\section*{Pressure heating and the assumption of constant electron temperature}

\subsection*{Model and conventions}

Electrons of mass $m$ and charge $-e$ move along $x$ in the total electric field $E=-\partial_x\phi$. There is no ionisation, and no flux through $x=0$ or $x=L$. All quantities have period $L$ in $x$ and $2\pi/\omega$ in $t$; $\langle\cdot\rangle$ is the average over both. The distribution $f(x,v,t)$ obeys
\begin{equation}\label{kin}
\partial_t f+v\,\partial_x f-\frac{eE}{m}\,\partial_v f=-\nu\,(f-nf_0),
\qquad
f_0=\frac{e^{-v^2/2v_t^2}}{\sqrt{2\pi}\,v_t},
\end{equation}
with $v_t^2=k_BT_0/m$. The model collision term conserves number and relaxes the electrons, at a constant rate $\nu>0$, to a Maxwellian at rest at temperature $T_0$.

Define $n=\int f\,dv$, $nu=\int vf\,dv$ and $p=nk_BT_e=m\int(v-u)^2f\,dv$, so that $T_e$ is the temperature of the motion along $x$. The zeroth and first moments of \eqref{kin} are
\begin{equation}\label{fluid}
\partial_t n+\partial_x(nu)=0,
\qquad
mn(\partial_t u+u\,\partial_x u)=-enE-\partial_x p-m\nu nu .
\end{equation}
Multiply the second by $u$. The inertial term becomes $\partial_t(mnu^2/2)+\partial_x(mnu^3/2)$ and averages to zero. With $J=-enu$, the absorbed power density splits into pressure and Ohmic heating:
\begin{equation}
\langle JE\rangle=P_p+P_\Omega,
\qquad
P_p=\langle u\,\partial_x p\rangle,
\qquad
P_\Omega=m\nu\langle nu^2\rangle .
\end{equation}

\subsection*{Where constant temperature enters}

Let $n_0$ be the mean density. Integration by parts and continuity give
\begin{equation}
\int_0^L u\,\partial_x n\,dx
=\int_0^L nu\,\partial_x\ln\frac{n}{n_0}\,dx
=\int_0^L \ln\frac{n}{n_0}\,\partial_t n\,dx .
\end{equation}
To use this for the pressure, the temperature must come out of the integral. Split $p=nk_BT_0+nk_B(T_e-T_0)$ and integrate the second part by parts:
\begin{equation}\label{work}
\int_0^L u\,\partial_x p\,dx
=k_BT_0\frac{d}{dt}\int_0^L\Big(n\ln\frac{n}{n_0}-n\Big)dx
-k_B\int_0^L n(T_e-T_0)\,\partial_x u\,dx .
\end{equation}
The first term is the time derivative of a periodic function and has zero mean. Hence
\begin{equation}\label{rest}
P_p=-k_B\langle n(T_e-T_0)\,\partial_x u\rangle .
\end{equation}
The isothermal test model closes \eqref{fluid} with $T_e=T_0$, so its net pressure heating vanishes at any amplitude. Without that closure, a temperature oscillation in phase with the compression rate $-\partial_x u$ heats.

\subsection*{Dropping the assumption}

Both $T_e-T_0$ and $\partial_x u$ in \eqref{rest} are of first order in the amplitude, so linear response gives $P_p$ to second order. Take perturbations $\propto e^{i(qx-\omega t)}$ with $q=2\pi/L$. Let $h$, $\delta$ and $\theta$ be the relative amplitudes of $f$, $n$ and $T_e$, and $U$ and $\psi$ the amplitudes of $u/v_t$ and $e\phi/k_BT_0$. Put
\begin{equation}
w=\frac{v}{v_t},\qquad
\epsilon=\frac{\omega}{qv_t},\qquad
\eta=\frac{\nu}{qv_t},\qquad
\sigma=\eta-i\epsilon .
\end{equation}
Linearised about $n_0f_0$, equation \eqref{kin} reads
\begin{equation}\label{lin}
(\sigma+iw)\,h=\eta\delta+iw\psi .
\end{equation}
An overbar denotes the average over $f_0$. Solving for $h$ and imposing $\overline{h}=\delta$ gives
\begin{equation}\label{psi}
\frac{\psi}{\delta}=1-\frac{i\epsilon g}{1-\sigma g},
\qquad
g=\overline{(\sigma+iw)^{-1}}=\int_0^\infty e^{-\sigma y-y^2/2}\,dy .
\end{equation}
The last form uses $\eta>0$ and $\overline{e^{-iwy}}=e^{-y^2/2}$. Since $\overline{wh}=U$ and $\overline{w^2h}=\delta+\theta$, the zeroth and first moments of \eqref{lin} are $U=\epsilon\delta$ and $\sigma U+i(\delta+\theta)=i\psi$. Eliminate $U$ and $\psi$:
\begin{equation}\label{theta}
\frac{\theta}{\delta}=-i\epsilon R,
\qquad
R=\frac{g}{1-\sigma g}-\sigma=R'+iR'' .
\end{equation}

By mirror symmetry the wave running towards $-x$ has the same response. Superpose the two into a standing wave of amplitude $a\to0$, with no flux at the ends:
\begin{equation}
\begin{aligned}
n/n_0-1&=a\cos qx\,\cos\omega t,\\
u&=(a\omega/q)\sin qx\,\sin\omega t,\\
T_e/T_0-1&=a\epsilon\cos qx\,(R''\cos\omega t-R'\sin\omega t).
\end{aligned}
\end{equation}
The first term of \eqref{work}, divided by $L$, is then $-W\sin2\omega t$ with $W=n_0k_BT_0\,\omega a^2/4$. This amplitude of the reversible work sets the scale. To order $a^2$,
\begin{equation}\label{full}
P_p=W\epsilon R',
\qquad
P_\Omega=W\epsilon\eta .
\end{equation}

For $|\sigma|\ll1$, expanding \eqref{psi} gives $g=\sqrt{\pi/2}-\sigma+O(\sigma^2)$, so $R=\sqrt{\pi/2}-(2-\pi/2)\,\sigma+O(\sigma^2)$. The first correction to $P_p=0$ is
\begin{equation}\label{first}
P_p\simeq\sqrt{\frac{\pi}{2}}\,\epsilon W
=mn_0\langle u^2\rangle\,\sqrt{\frac{\pi}{2}}\,qv_t .
\end{equation}
It is independent of $\nu$ and equals the heating by an extra friction of rate $\sqrt{\pi/2}\,qv_t$.

\subsection*{Size in a model CF$_4$ etcher}

The gas pressure is $3$~Pa and the frequency $60$~MHz. Assume an ideal gas at $300$~K, a collision rate coefficient $K=10^{-13}\ \mathrm{m^3\,s^{-1}}$, $k_BT_0=3$~eV and $n_0=10^{16}\ \mathrm{m^{-3}}$. The three wavelengths $L$ below are assumed too, so the results are those of the model, not of CF$_4$.

The gas density is $n_g=7.24 \times 10^{20}\ \mathrm{m^{-3}}$, whence $\nu=Kn_g=7.24 \times 10^{7}\ \mathrm{s^{-1}}$. Also $v_t=726\ \mathrm{km\,s^{-1}}$ and $W/a^2=453\ \mathrm{kW\,m^{-3}}$. The tabulated ratios are limits for $a\to0$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ (mm) & $\epsilon$ & $\eta$ & $|\theta/\delta|$ & $P_p/W$, \eqref{first} & $P_p/W$, \eqref{full} & $P_p/P_\Omega$, \eqref{full}\\
\hline
$2$ & $0.165$ & $0.0317$ & $0.205$ & $0.207$ & $0.204$ & $39.0$\\
$6$ & $0.496$ & $0.0952$ & $0.599$ & $0.621$ & $0.591$ & $12.5$\\
$20$ & $1.65$ & $0.317$ & $1.76$ & $2.07$ & $1.49$ & $2.84$\\
\hline
\end{tabular}
\end{center}

At $L=2$~mm the pressure heating is $P_p/a^2=92.6\ \mathrm{kW\,m^{-3}}$, and \eqref{first} overestimates it by $1.3$\,\%. At $L=20$~mm, where $\epsilon>1$, the overestimate is $39$\,\% and the relative oscillation of the temperature exceeds that of the density.

In all three rows the term that the isothermal model sets to zero exceeds the Ohmic heating. At fixed $\omega$ and $\nu$, both $\epsilon$ and $\eta$ are proportional to $L$. For $|\sigma|\ll1$, shortening the wavelength therefore brings the electrons closer to isothermal, $|\theta/\delta|\propto L$, while $P_p/P_\Omega\simeq\sqrt{\pi/2}\,qv_t/\nu$ grows as $1/L$.

The plot below shows $P_p/W$ and $P_\Omega/W$ against $L$, with the frequency held at $60$~MHz, $\nu=7.24 \times 10^{7}\ \mathrm{s^{-1}}$ and $k_BT_0=3$~eV. The first correction \eqref{first} follows the full result \eqref{full} at short wavelengths and departs from it as $\epsilon$ approaches and passes 1, which it reaches at $L=12.1$~mm. At longer wavelengths the pressure heating goes through a maximum and then falls below the Ohmic heating, which grows as $L^2$.

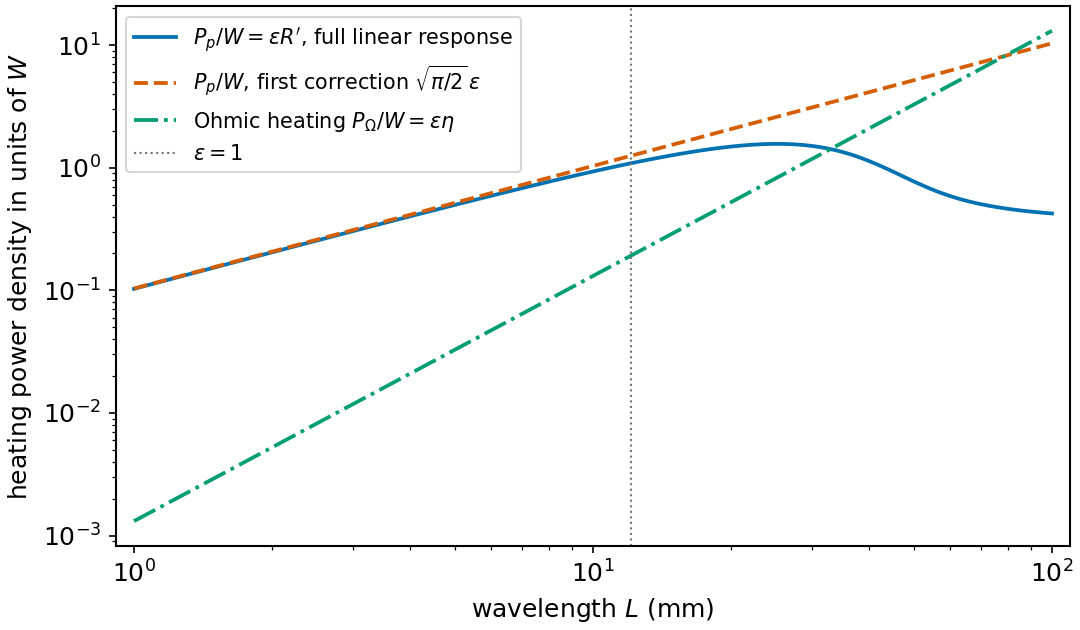

